\section*{Effective potential of two microwave-shielded polar molecules}

\textbf{Problem.} Two identical polar molecules are dressed by a circularly polarized microwave field that is blue-detuned from the rotational transition $J=0\to1$. Both are in the upper dressed state.
(a) Find the dressed states of one molecule.
(b) Write the dipole--dipole interaction in the rotating frame.
(c) Find the pair states to which it couples the initial state.
(d) Obtain the effective potential to first order in the interaction.
(e) Carry the calculation to second order.
(f) Find a range of distances in which the perturbation series converges, and locate the potential well in the plane of the field.
(g) Evaluate the result for a model of two CaF molecules in optical tweezers.

\subsection*{Premises and conventions}

SI units are used, and $\omega$, $\omega_0$, $\Omega$, $\Delta$ and $W$ are angular frequencies.

\begin{enumerate}
\item Each molecule is a rigid linear rotor without spin. Its dipole operator is $\mathbf d=d\,\mathbf s$, where $\mathbf s$ is the unit vector along the molecular axis and $d$ is the permanent dipole moment. There is no static field. The basis is restricted to the state $J=0$, of energy zero, and the three states $J=1$, of energy $\hbar\omega_0$.

\item The microwave field is classical, uniform over the pair, and rotates about the $z$ axis:
\begin{equation}
\mathbf E(t)=E_0\,(\hat{\mathbf x}\cos\omega t+\hat{\mathbf y}\sin\omega t).
\label{eq:field}
\end{equation}
The detuning is $\Delta=\omega-\omega_0\ge0$, so that blue detuning is positive.

\item The molecules are point dipoles separated by $\mathbf r=r\,\mathbf n$, with $\mathbf n=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$. We require $\omega r/c\ll1$ and take their interaction to be instantaneous.

\item The Rabi frequency, the detuning and the dipole--dipole energy divided by $\hbar$ are all small compared with $\omega_0$. Terms that oscillate at $2\omega$ in the rotating frame are dropped (rotating-wave approximation).

\item The effective potential $V(r,\theta)$ is the adiabatic one. It is the eigenvalue of the rotating-frame Hamiltonian at fixed $\mathbf r$ that connects to two upper dressed states as $r\to\infty$, measured from its value in that limit. The tweezer light shifts all four internal states equally and therefore drops out of $V$.
\end{enumerate}

\subsection*{(a) Dressed states of one molecule}

The state $J=0$, written $|g\rangle$, has the wave function $1/\sqrt{4\pi}$. A real basis for $J=1$ consists of the states $|i\rangle$ with wave functions $\sqrt{3/4\pi}\,s_i$, where $i=x,y,z$. The integral of $s_is_j$ over the unit sphere is $(4\pi/3)\delta_{ij}$, so
\begin{equation}
\langle i|d_j|g\rangle=d\,\frac{\sqrt3}{4\pi}\,\frac{4\pi}{3}\,\delta_{ij}=\frac{d}{\sqrt3}\,\delta_{ij}.
\end{equation}
The dipole operator is odd under inversion and has no matrix elements between states of the same $J$. Introduce the orthonormal spherical vectors
\begin{equation}
\boldsymbol\epsilon_{\pm1}=\mp\frac{\hat{\mathbf x}\pm i\hat{\mathbf y}}{\sqrt2},\qquad \boldsymbol\epsilon_0=\hat{\mathbf z}.
\end{equation}
The states $|e_m\rangle=\sum_i(\boldsymbol\epsilon_m)_i|i\rangle$ have angular momentum $m\hbar$ along $z$. In this basis the dipole operator is the sum of a raising and a lowering part:
\begin{equation}
\mathbf d=\mathbf D^\dagger+\mathbf D,\qquad
\mathbf D^\dagger=\frac{d}{\sqrt3}\sum_m\boldsymbol\epsilon_m^*\,|e_m\rangle\langle g|.
\label{eq:dipole}
\end{equation}

The field \eqref{eq:field} equals $-(E_0/\sqrt2)(\boldsymbol\epsilon_1e^{-i\omega t}+\boldsymbol\epsilon_1^*e^{i\omega t})$. With $\boldsymbol\epsilon_m^*\cdot\boldsymbol\epsilon_{m'}=\delta_{mm'}$ and $\boldsymbol\epsilon_1^*=-\boldsymbol\epsilon_{-1}$, its coupling to the molecule is
\begin{equation}
-\mathbf d\cdot\mathbf E=\frac{\hbar\Omega}{2}\Big(e^{-i\omega t}|e_1\rangle\langle g|-e^{i\omega t}|e_{-1}\rangle\langle g|+\mathrm{h.c.}\Big),
\qquad \hbar\Omega=\sqrt{\tfrac23}\,dE_0 .
\label{eq:drive}
\end{equation}
This defines the Rabi frequency $\Omega>0$.

Let $P=\sum_m|e_m\rangle\langle e_m|$, and pass to the rotating frame by $|\psi\rangle=e^{-i\omega tP}|\psi_{\rm rot}\rangle$. The transformation adds $-\hbar\omega P$ to the Hamiltonian and multiplies each operator $|e_m\rangle\langle g|$ by $e^{i\omega t}$. The first term of \eqref{eq:drive} becomes static. The second oscillates at $2\omega$ and is dropped by premise 4. What remains is
\begin{equation}
H_{\rm mol}=-\hbar\Delta\,P+\frac{\hbar\Omega}{2}\big(|e_1\rangle\langle g|+|g\rangle\langle e_1|\big).
\label{eq:hmol}
\end{equation}

The states $|e_0\rangle$ and $|e_{-1}\rangle$ are spectators: they are eigenstates of \eqref{eq:hmol} with energy $E_s=-\hbar\Delta$. In the space of $|g\rangle$ and $|e_1\rangle$ the secular equation is $E(E+\hbar\Delta)=(\hbar\Omega/2)^2$, with roots
\begin{equation}
E_\pm=\frac{\hbar}{2}(-\Delta\pm W),\qquad W=\sqrt{\Omega^2+\Delta^2}.
\end{equation}
Define the reduced detuning $r_d$ and the parameter $\eta$ by
\begin{equation}
r_d=\frac{\Delta}{\Omega},\qquad \eta=\frac{\Delta}{W}=\frac{r_d}{\sqrt{1+r_d^2}},\qquad 0\le\eta<1 ,
\end{equation}
so that $W=\Omega\sqrt{1+r_d^2}$. Write the eigenvectors with real positive $u$ and $v$ as
\begin{equation}
|+\rangle=u|g\rangle+v|e_1\rangle,\qquad |-\rangle=-v|g\rangle+u|e_1\rangle .
\label{eq:dressed}
\end{equation}
The $|g\rangle$ component of the eigenvalue equation for $|+\rangle$ gives $v/u=(W-\Delta)/\Omega$. Since $\Omega^2=(W-\Delta)(W+\Delta)$, this means $v^2/u^2=(1-\eta)/(1+\eta)$, and normalization yields
\begin{equation}
u^2=\frac{1+\eta}{2},\qquad v^2=\frac{1-\eta}{2},\qquad
u^2v^2=\frac{1-\eta^2}{4}=\frac{1}{4(1+r_d^2)}.
\label{eq:uv}
\end{equation}
The distances from $|+\rangle$ to the other levels are
\begin{equation}
E_+-E_-=\hbar W,\qquad E_+-E_s=\frac{\hbar}{2}(W+\Delta)=\hbar Wu^2 .
\label{eq:gaps}
\end{equation}
Both are positive, so $|+\rangle$ is the highest of the four levels. At fixed $\Delta>0$ the limit $\Omega\to0$ gives $u\to1$. Blue detuning thus makes the highest dressed state the one that connects to the rotational ground state.

\subsection*{(b) The interaction in the rotating frame}

By premise 3 the interaction is
\begin{equation}
H_{dd}=\frac{\mathbf d_1\cdot\mathsf T\cdot\mathbf d_2}{4\pi\varepsilon_0r^3},\qquad
\mathsf T_{ij}=\delta_{ij}-3n_in_j .
\end{equation}
Insert \eqref{eq:dipole} for each molecule. In the rotating frame the product of two raising parts carries the factor $e^{2i\omega t}$ and the product of two lowering parts carries $e^{-2i\omega t}$. Both are dropped by premise 4. The two mixed products are static and give
\begin{equation}
H'=U\sum_{m,m'}T_{mm'}\Big(|e_m,g\rangle\langle g,e_{m'}|+|g,e_m\rangle\langle e_{m'},g|\Big),
\qquad U=\frac{d^2}{12\pi\varepsilon_0r^3},
\label{eq:Hprime}
\end{equation}
where the first label in a ket belongs to molecule 1 and
\begin{equation}
T_{mm'}=\boldsymbol\epsilon_m^*\cdot\mathsf T\cdot\boldsymbol\epsilon_{m'}
=\delta_{mm'}-3(\mathbf n\cdot\boldsymbol\epsilon_m)^*(\mathbf n\cdot\boldsymbol\epsilon_{m'}).
\end{equation}
The operator $H'$ transfers one rotational excitation from either molecule to the other. The Hamiltonian of the pair is the $16\times16$ matrix
\begin{equation}
H=H_0+H',\qquad H_0=H_{\rm mol}^{(1)}+H_{\rm mol}^{(2)}.
\label{eq:pair}
\end{equation}

From $\mathbf n\cdot\boldsymbol\epsilon_{\pm1}=\mp\sin\theta\,e^{\pm i\varphi}/\sqrt2$ and $\mathbf n\cdot\boldsymbol\epsilon_0=\cos\theta$, the elements with $m'=1$ are
\begin{equation}
\begin{aligned}
T_{11}&=1-\tfrac32\sin^2\theta=\tfrac12(3\cos^2\theta-1),\\
T_{01}&=\tfrac{3}{\sqrt2}\sin\theta\cos\theta\,e^{i\varphi},\\
T_{-1,1}&=\tfrac32\sin^2\theta\,e^{2i\varphi}.
\end{aligned}
\label{eq:T}
\end{equation}
The two elements that change $m$ combine to
\begin{equation}
|T_{01}|^2+|T_{-1,1}|^2=\tfrac94\sin^2\theta\,(2\cos^2\theta+\sin^2\theta)=\tfrac94(1-\cos^4\theta),
\label{eq:Tsum}
\end{equation}
because $2\cos^2\theta+\sin^2\theta=1+\cos^2\theta$ and $\sin^2\theta=1-\cos^2\theta$.

\subsection*{(c) The coupled pair states}

The unperturbed state is $|+,+\rangle$, with energy $2E_+$. By \eqref{eq:gaps} it is the highest eigenstate of $H_0$ and is nondegenerate. Equation \eqref{eq:dressed} gives $\langle g,e_{m'}|+,+\rangle=\langle e_{m'},g|+,+\rangle=uv\,\delta_{m'1}$, so that
\begin{equation}
H'|+,+\rangle=U\,uv\sum_mT_{m1}\big(|e_m,g\rangle+|g,e_m\rangle\big).
\label{eq:action}
\end{equation}
This vector is symmetric under exchange of the two internal states. For two different one-molecule states $a$ and $b$, write $|a,b\rangle_s=(|a,b\rangle+|b,a\rangle)/\sqrt2$.

To express \eqref{eq:action} in eigenstates of $H_0$, invert \eqref{eq:dressed}: $|g\rangle=u|+\rangle-v|-\rangle$ and $|e_1\rangle=v|+\rangle+u|-\rangle$. With $u^2-v^2=\eta$, the term $m=1$ becomes
\begin{equation}
|e_1,g\rangle+|g,e_1\rangle=2uv\,|+,+\rangle+\sqrt2\,\eta\,|+,-\rangle_s-2uv\,|-,-\rangle ,
\end{equation}
and the terms $m=0$ and $m=-1$ become
\begin{equation}
|e_m,g\rangle+|g,e_m\rangle=\sqrt2\,u\,|+,e_m\rangle_s-\sqrt2\,v\,|-,e_m\rangle_s .
\end{equation}
The initial state is therefore coupled to itself and to six other states, or channels, $|k\rangle$. The gap $\delta_k=2E_+-E_k$ of each channel is the sum of the one-molecule gaps \eqref{eq:gaps}.

\begin{center}
\begin{tabular}{lcc}
\hline
$|k\rangle$ & $\langle k|H'|+,+\rangle/(Uuv)$ & $\delta_k/(\hbar W)$\\
\hline
$|+,+\rangle$ & $2uv\,T_{11}$ & $0$\\
$|+,e_0\rangle_s$ & $\sqrt2\,u\,T_{01}$ & $u^2$\\
$|+,e_{-1}\rangle_s$ & $\sqrt2\,u\,T_{-1,1}$ & $u^2$\\
$|+,-\rangle_s$ & $\sqrt2\,\eta\,T_{11}$ & $1$\\
$|-,e_0\rangle_s$ & $-\sqrt2\,v\,T_{01}$ & $1+u^2$\\
$|-,e_{-1}\rangle_s$ & $-\sqrt2\,v\,T_{-1,1}$ & $1+u^2$\\
$|-,-\rangle$ & $-2uv\,T_{11}$ & $2$\\
\hline
\end{tabular}
\end{center}

\subsection*{(d) First order}

Nondegenerate Rayleigh--Schr\"odinger perturbation theory applies. The first-order shift is the diagonal element $2Uu^2v^2T_{11}$ from the first row of the table. With \eqref{eq:uv}, \eqref{eq:Hprime} and \eqref{eq:T},
\begin{equation}
V^{(1)}=\frac{C_3\,(3\cos^2\theta-1)}{r^3},\qquad
C_3=\frac{d^2}{48\pi\varepsilon_0\,(1+r_d^2)} .
\label{eq:C3}
\end{equation}
This term is repulsive along the $z$ axis and attractive where $\cos^2\theta<1/3$, which includes the plane of the field.

The sign and the factor can be checked in the laboratory frame. There the dressed state is $u|g\rangle+ve^{-i\omega t}|e_1\rangle$, up to an overall phase, and \eqref{eq:dipole} gives the mean dipole
\begin{equation}
\langle\mathbf d\rangle=-p\,(\hat{\mathbf x}\cos\omega t+\hat{\mathbf y}\sin\omega t),\qquad
p^2=\tfrac23u^2v^2d^2=\frac{d^2}{6(1+r_d^2)} .
\end{equation}
Two such dipoles rotating in phase have the energy $p^2[1-3\sin^2\theta\cos^2(\omega t-\varphi)]/(4\pi\varepsilon_0r^3)$. Its average over a period is $p^2(3\cos^2\theta-1)/(8\pi\varepsilon_0r^3)$, which equals \eqref{eq:C3}.

\subsection*{(e) Second order}

The second-order shift is the sum over the six other channels,
\begin{equation}
V^{(2)}=\sum_k\frac{|\langle k|H'|+,+\rangle|^2}{\delta_k}.
\end{equation}
Every gap is positive, so no term is negative. The repulsion that shields the molecules thus follows from $|+,+\rangle$ being the highest pair state. It is convenient to take out the common factor
\begin{equation}
G=\frac{2U^2u^2v^2}{\hbar W}=\frac{U^2}{2\hbar\Omega\,(1+r_d^2)^{3/2}}
\end{equation}
and to sum the channels in three groups.

\emph{The two nearest channels.} For $|+,e_0\rangle_s$ and $|+,e_{-1}\rangle_s$ the factor $u^2$ in the squared matrix element cancels the factor $u^2$ in the gap. With \eqref{eq:Tsum},
\begin{equation}
V^{(2)}_{\rm I}=G\big(|T_{01}|^2+|T_{-1,1}|^2\big)=\tfrac94G\,(1-\cos^4\theta)=\frac{C_6\,(1-\cos^4\theta)}{r^6}.
\end{equation}
The last step defines $C_6=\tfrac94Gr^6$. Inserting $U$ from \eqref{eq:Hprime},
\begin{equation}
C_6=\frac98\,\frac{d^4}{144\pi^2\varepsilon_0^2\,\hbar\Omega\,(1+r_d^2)^{3/2}}
=\frac{d^4}{128\pi^2\varepsilon_0^2\,\hbar\Omega\,(1+r_d^2)^{3/2}} .
\label{eq:C6}
\end{equation}

\emph{The two lower spectator channels.} The states $|-,e_0\rangle_s$ and $|-,e_{-1}\rangle_s$ have the same angular factor, with the weight $v^2/(1+u^2)=(1-\eta)/(3+\eta)$:
\begin{equation}
V^{(2)}_{\rm II}=\frac{1-\eta}{3+\eta}\,\frac{C_6\,(1-\cos^4\theta)}{r^6}.
\end{equation}

\emph{The two channels without a spectator.} The state $|+,-\rangle_s$ contributes $G\eta^2T_{11}^2$, and $|-,-\rangle$ contributes $Gu^2v^2T_{11}^2$. By \eqref{eq:uv}, $\eta^2+u^2v^2=(1+3\eta^2)/4$. With $G=4C_6/(9r^6)$ and $T_{11}^2=(3\cos^2\theta-1)^2/4$,
\begin{equation}
V^{(2)}_{\rm III}=\frac{1+3\eta^2}{36}\,\frac{C_6\,(3\cos^2\theta-1)^2}{r^6}.
\end{equation}

Add the three groups to \eqref{eq:C3}, using $1+(1-\eta)/(3+\eta)=4/(3+\eta)$. Since $H'\propto r^{-3}$, the next order is proportional to $r^{-9}$. The effective potential through second order is
\begin{equation}
\boxed{\,V(r,\theta)=\frac{C_3\,(3\cos^2\theta-1)}{r^3}
+\frac{C_6}{r^6}\Big[A\,(1-\cos^4\theta)+B\,(3\cos^2\theta-1)^2\Big]\,}
\label{eq:result}
\end{equation}
with $C_3$ from \eqref{eq:C3}, $C_6$ from \eqref{eq:C6}, and
\begin{equation}
A=\frac{4}{3+\eta},\qquad B=\frac{1+3\eta^2}{36}.
\label{eq:AB}
\end{equation}
The potential is independent of $\varphi$. The first term in the square bracket is positive off the $z$ axis, and on the axis the second equals $4B>0$. The $r^{-6}$ term is therefore repulsive in every direction.

If the basis is cut down to $|+,+\rangle$ and its two nearest channels, groups II and III are absent. This amounts to replacing $A$ by $1$ and $B$ by $0$, and gives the three-channel form
\begin{equation}
V_{\rm 3ch}(r,\theta)=\frac{C_3\,(3\cos^2\theta-1)}{r^3}+\frac{C_6\,(1-\cos^4\theta)}{r^6}.
\label{eq:three}
\end{equation}
The omitted groups are of the same order in $H'$ as the one retained. In the plane $\theta=\pi/2$ the $r^{-6}$ coefficient of \eqref{eq:result} exceeds that of \eqref{eq:three} by the factor $K=A+B$. Its derivative, $dK/d\eta=-4/(3+\eta)^2+\eta/6$, is less than $-1/4+1/6<0$. Hence $K$ falls monotonically from $49/36$ on resonance towards $10/9$ at large $r_d$.

\subsection*{(f) Range of convergence and the well}

We use Kato's theorem for Hermitian matrices: the perturbation series of a nondegenerate eigenvalue converges if the norm of the perturbation is less than half the distance from that eigenvalue to the rest of the unperturbed spectrum. By \eqref{eq:gaps} this distance is $\hbar Wu^2$.

To find the norm, note that $H'$ in \eqref{eq:Hprime} annihilates the states with no excitation or with two. On the symmetric and antisymmetric combinations of $|e_m,g\rangle$ and $|g,e_m\rangle$ it acts as $+U\mathsf T$ and $-U\mathsf T$. The tensor $\mathsf T$ has the eigenvalue $-2$ along $\mathbf n$ and the eigenvalue $1$ in the two perpendicular directions, so $\|H'\|=2U$. The sufficient condition $2U<\hbar Wu^2/2$ reads
\begin{equation}
r>r_c,\qquad r_c^3=\frac{d^2}{3\pi\varepsilon_0\hbar Wu^2}.
\label{eq:rc}
\end{equation}
By Weyl's inequality no eigenvalue moves by more than $\|H'\|$, so in this range the level remains the highest eigenvalue of \eqref{eq:pair}. Under premises 1 to 5, equation \eqref{eq:result} consists of the first two terms of a series in $(r_c/r)^3$ that converges for $r>r_c$.

In the plane of the field, \eqref{eq:result} reduces to
\begin{equation}
V(r,\pi/2)=-\frac{C_3}{r^3}+\frac{KC_6}{r^6}.
\end{equation}
This expression vanishes at a radius $r_0$ and is positive inside it. Its derivative, $3C_3/r^4-6KC_6/r^7$, vanishes at a radius $r_m$. The two radii are given by
\begin{equation}
r_0^3=\frac{KC_6}{C_3}=\frac{3Kd^2}{8\pi\varepsilon_0\hbar W},\qquad r_m^3=2r_0^3 .
\label{eq:radii}
\end{equation}
At $r_m$ the repulsive term cancels half of the attractive one, which leaves a well of depth
\begin{equation}
V_m=-V(r_m,\pi/2)=\frac{C_3^2}{4KC_6}=\frac{\hbar\Omega}{72K\sqrt{1+r_d^2}} .
\label{eq:depth}
\end{equation}
The depth is independent of $d$. At fixed $r_d$ it grows in proportion to $\Omega$, while the radii scale as $(d^2/\Omega)^{1/3}$. From \eqref{eq:rc} and \eqref{eq:radii}, $r_m^3/r_c^3=9Ku^2/4$. Since $K>10/9$ and $u^2\ge1/2$, this ratio exceeds $5/4$, and the minimum lies in the range of convergence for every $\Delta\ge0$.

\subsection*{(g) Numerical illustration: a model CaF pair in tweezers}

Represent each CaF molecule by the spinless rotor of premise 1, with an assumed dipole moment $d=3$~D and an assumed transition frequency $\omega_0/2\pi=20$~GHz. All results below belong to this model. Take $\Omega/2\pi=20$~MHz, $\Delta/2\pi=15$~MHz, and two tweezers that hold the molecules a distance $R=1\,\mu\mathrm m$ apart.

By \eqref{eq:drive} the field amplitude is $E_0=16.2$~V/cm. The dressing parameters are $r_d=0.75$, $W/2\pi=25$~MHz, $\eta=0.60$ and $u^2=0.80$. Equation \eqref{eq:AB} gives $A=1.11$ and $B=0.0578$, so $K=1.17$. With $h=2\pi\hbar$, equations \eqref{eq:C3} and \eqref{eq:C6} give
\begin{equation}
\frac{C_3}{h}=72.4\ \mathrm{Hz}\,\mu\mathrm m^3,\qquad
\frac{C_6}{h}=0.00590\ \mathrm{Hz}\,\mu\mathrm m^6 .
\end{equation}

The series converges beyond $r_c=44.9$~nm. In that range $\Omega$, $\Delta$ and $U/\hbar$ are all below $W$, and $W/\omega_0=0.00125$, as premise 4 requires. Premise 3 is met up to the tweezer spacing, since $\omega R/c=4.19 \times 10^{-4}$.

At the spacing $R$, the interaction shifts the pair level by $V/h=145$~Hz if the tweezers are lined up along $z$, and by $V/h=-72.4$~Hz if they lie in the plane of the field. In the plane the ratio of the second-order term to the magnitude of the first-order term is $(r_0/R)^3=9.53 \times 10^{-5}$.

When the tweezers are merged, the molecules can approach each other. Equations \eqref{eq:radii} and \eqref{eq:depth} place the zero of the in-plane potential at $r_0=45.7$~nm and its minimum at $r_m=57.5$~nm. The depth is $V_m/h=190$~kHz, or $V_m/k_B=9.12\,\mu\mathrm K$.

The table compares the two formulas at $\theta=\pi/2$ with the highest eigenvalue of the matrix \eqref{eq:pair}, found by numerical diagonalization and measured from $2E_+$. All energies are divided by $h$ and given in kHz.

\begin{center}
\begin{tabular}{cccc}
\hline
$r$ (nm) & Eq.~\eqref{eq:three} & Eq.~\eqref{eq:result} & eigenvalue\\
\hline
50 & $-201.69$ & $-137.88$ & $-185.53$\\
60 & $-208.84$ & $-187.47$ & $-197.25$\\
100 & $-66.54$ & $-65.54$ & $-65.64$\\
200 & $-8.96$ & $-8.95$ & $-8.95$\\
\hline
\end{tabular}
\end{center}

The eigenvalue is lower at 60~nm than at either neighbouring entry, so the diagonalization also gives a well. Equation \eqref{eq:result} differs from the eigenvalue by 26\% at 50~nm, by 5.0\% at 60~nm and by 0.16\% at 100~nm. Doubling the distance from 100~nm to 200~nm reduces the absolute difference by a factor of 505, close to the factor $2^9$ of a remainder proportional to $r^{-9}$.

The distance $r$ is varied continuously in the figure, which shows the eigenvalue and the two formulas in the plane of the field for $\Omega/2\pi=20$~MHz and $\Delta/2\pi=15$~MHz. All three curves have a well with a steep repulsive wall on its inner side, and they merge at large $r$. The second-order result \eqref{eq:result} has its minimum at $r_m=57.5$~nm, not far outside $r_c=44.9$~nm, and the higher orders contained in the eigenvalue make the well somewhat deeper and move it inward.

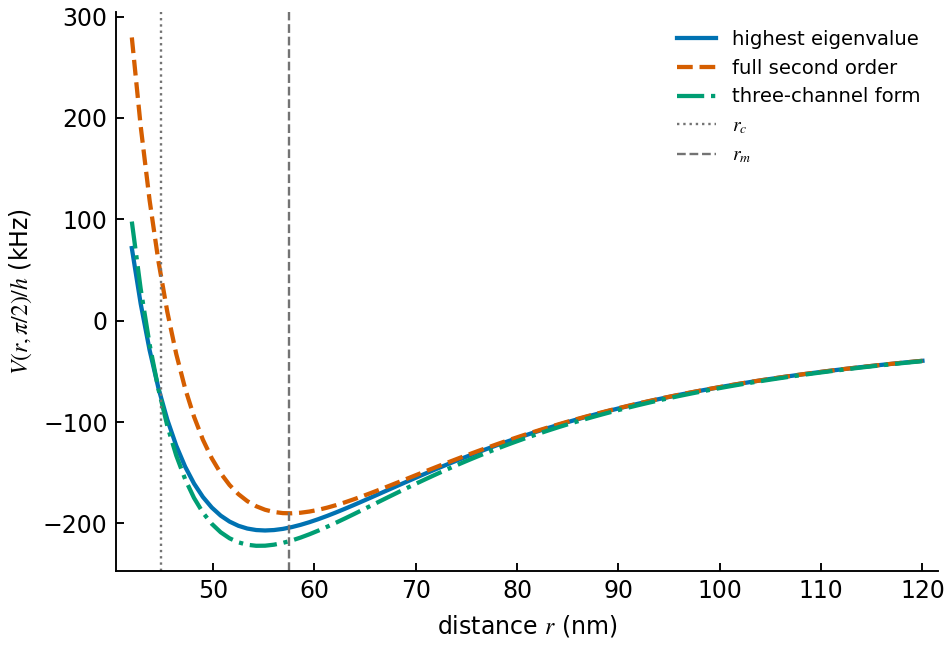

